CURRENT COLLAPSE IN TWO THERMALLY COUPLED EMITTER FINGERS: SOLUTION KEY

Problem. A model SiGe HBT pair has two identical emitter fingers, each enclosed by an oxide trench and coupled thermally through the substrate. The fingers share their base, emitter and collector terminals. A source fixes the total current at 2I. Find the current per finger at which equal sharing loses stability, the states that replace it, and the part played by the thermal resistances.

Premises and conventions. Finger i carries current I_i and dissipates V_CE·I_i. Its temperature rise above ambient is θ_i. The shared base-emitter voltage is

V_B = V_0 + V_T ln(I_i/I_ref) + R_E I_i − φ θ_i,  i = 1, 2.

Here V_T = kT/q at a fixed temperature T, and φ = −(∂V_BE/∂T) at constant current is a positive constant. R_E ≥ 0 is the emitter resistance of each finger. In the steady state

θ_1 = V_CE (R11 I_1 + R12 I_2),  θ_2 = V_CE (R12 I_1 + R11 I_2),

with R11 > R12 > 0. Write ΔR = R11 − R12 and S = R11 + R12. Each finger has heat capacity C, and the currents follow the temperatures without delay.

Part (a). Steady states [5 marks]

Put I_1 = I(1 + x) and I_2 = I(1 − x), with −1 < x < 1. This satisfies the fixed total current. Subtracting the two voltage equations removes V_B and V_0:

V_T ln[(1 + x)/(1 − x)] + 2 R_E I x − φ(θ_1 − θ_2) = 0,
θ_1 − θ_2 = 2 V_CE ΔR I x.

The logarithm equals 2 artanh x, so

artanh x = λx,  λ = I (φ V_CE ΔR − R_E)/V_T.

Equal sharing, x = 0, is a solution at every I. For x ≠ 0 the condition is λ = artanh(x)/x = 1 + x²/3 + x⁴/5 + …. The right side rises from 1 to infinity as |x| goes from 0 to 1. Hence there is no unequal state for λ ≤ 1, and there is one pair ±x for λ > 1.

Part (b). Stability [5 marks]

The heat equations are C dθ/dt = P − R⁻¹θ, where R is the 2 × 2 matrix of thermal resistances and P is the vector of dissipated powers. The difference δ = θ_1 − θ_2 obeys

C dδ/dt = 2 V_CE I x − δ/ΔR.

The voltage equations give δ = (2/φ)(V_T artanh x + R_E I x) at every instant. Inserting this yields

C (dδ/dx)(dx/dt) = [2V_T/(φ ΔR)] (λx − artanh x),
dδ/dx = (2/φ)[V_T/(1 − x²) + R_E I] > 0.

For λ < 1 the right side has the sign opposite to x, so x returns to 0. For λ > 1 a small x grows until it reaches the unequal state of the same sign; a larger |x| shrinks towards it. The two new states are therefore stable, and the bifurcation is a supercritical pitchfork. Close to it, x ≈ ±√[3(λ − 1)].

The sum of the temperature rises obeys C d(θ_1 + θ_2)/dt = 2 V_CE I − (θ_1 + θ_2)/S, and it relaxes at every I.

Setting λ = 1 gives the threshold current per finger:

I_c = (kT/q)/(φ V_CE ΔR − R_E),  provided φ V_CE ΔR > R_E.

If φ V_CE ΔR ≤ R_E, then λ ≤ 0 and equal sharing is stable at every I.

Part (c). Numbers [4 marks]

Assumed model parameters: T = 350 K, φ = 1 mV/K, V_CE = 2 V, R11 = 6000 K/W, R12 = 1000 K/W, R_E = 3 Ω.

V_T = 30.2 mV
φ V_CE ΔR = 10.0 Ω
I_c = 4.31 mA per finger, or 8.62 mA in total

An emitter resistance of 10.0 Ω or more per finger would remove the bifurcation.

The plot below shows the steady finger currents against the mean current I per finger, for the branch x ≥ 0 and with T, φ, V_CE, R11, R12 and R_E fixed at the values above. Up to I_c = 4.31 mA both fingers follow the equal-sharing line; beyond it I_1 climbs above the line while I_2 falls, and equal sharing continues only as an unstable state.

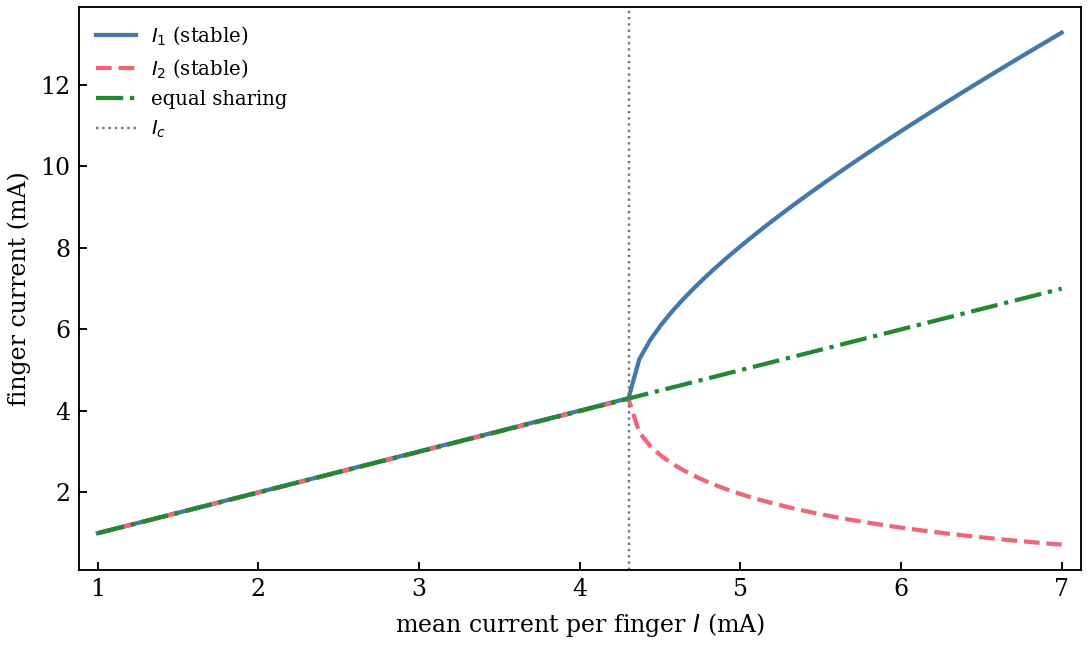

The unequal branch follows in closed form by choosing x and computing I = I_c artanh(x)/x:

x = 0.2: I/I_c = 1.01, I_1 = 5.24 mA, I_2 = 3.49 mA, θ_1 − θ_2 = 17.5 K
x = 0.5: I/I_c = 1.10, I_1 = 7.10 mA, I_2 = 2.37 mA, θ_1 − θ_2 = 47.3 K
x = 0.8: I/I_c = 1.37, I_1 = 10.7 mA, I_2 = 1.18 mA, θ_1 − θ_2 = 94.7 K

Part (d). Where the sum S appears [2 marks]

With equal sharing, V_B = V_0 + V_T ln(I/I_ref) + R_E I − φ V_CE S I. Its slope dV_B/dI vanishes at

I_f = V_T/(φ V_CE S − R_E) = 2.74 mA.

This turning point of the voltage depends on S, whereas I_c depends on ΔR. Since S > ΔR, I_f lies below I_c. Between the two currents V_B falls as I rises, yet equal sharing remains stable because the total current is fixed.

Part (e). Comparison with the general statement [4 marks]

Replace the junction law by any smooth function v(I_i, T_i), with ∂v/∂I + R_E > 0 and φ = −∂v/∂T evaluated in the equal state. For a small current difference, linearising the voltage equations gives I_1 − I_2 = φδ/(∂v/∂I + R_E). The heat equation then becomes

C dδ/dt = −D δ/[ΔR (∂v/∂I + R_E)],  D = ∂v/∂I + R_E − φ V_CE ΔR.

Equal sharing is stable for D > 0 and unstable for D < 0. The constant-parameter model has ∂v/∂I = V_T/I, and D = 0 reproduces I_c.

Now take v = V_G + (kT_i/q) ln(I_i/I_0), with constants V_G and I_0. Then ∂v/∂I = kT/(qI) and φ = −(k/q) ln(I/I_0). The condition D = 0 again reads

I = (kT/q)/(φ V_CE ΔR − R_E),

but T is now the finger temperature T_A + V_CE S I, with T_A the ambient temperature, and φ depends on I. The formula has become an implicit equation, and S enters it through T.

To compare the two laws, choose T_A = 290 K and I_0 so that T and φ take their values from part (c) at I = I_c. Both laws then give the threshold 4.31 mA. Next raise R11 and R12 by 1000 K/W each, which leaves ΔR unchanged:

constant T and φ: threshold 4.31 mA, unchanged
temperature-dependent law: threshold 4.63 mA, higher

For the second law, dD/dI = −kT_A/(qI²) + k V_CE ΔR/(qI). This is negative for I < T_A/(V_CE ΔR) = 29.0 mA, so D crosses zero once in that range, from stable to unstable.

Final answer. With constant T and φ, equal sharing loses stability in a pitchfork at I_c = (kT/q)/[φ V_CE (R11 − R12) − R_E] per finger, and the thermal resistances enter through their difference alone. If T is the self-heated finger temperature, the same condition holds locally, and the sum R11 + R12 acts through T.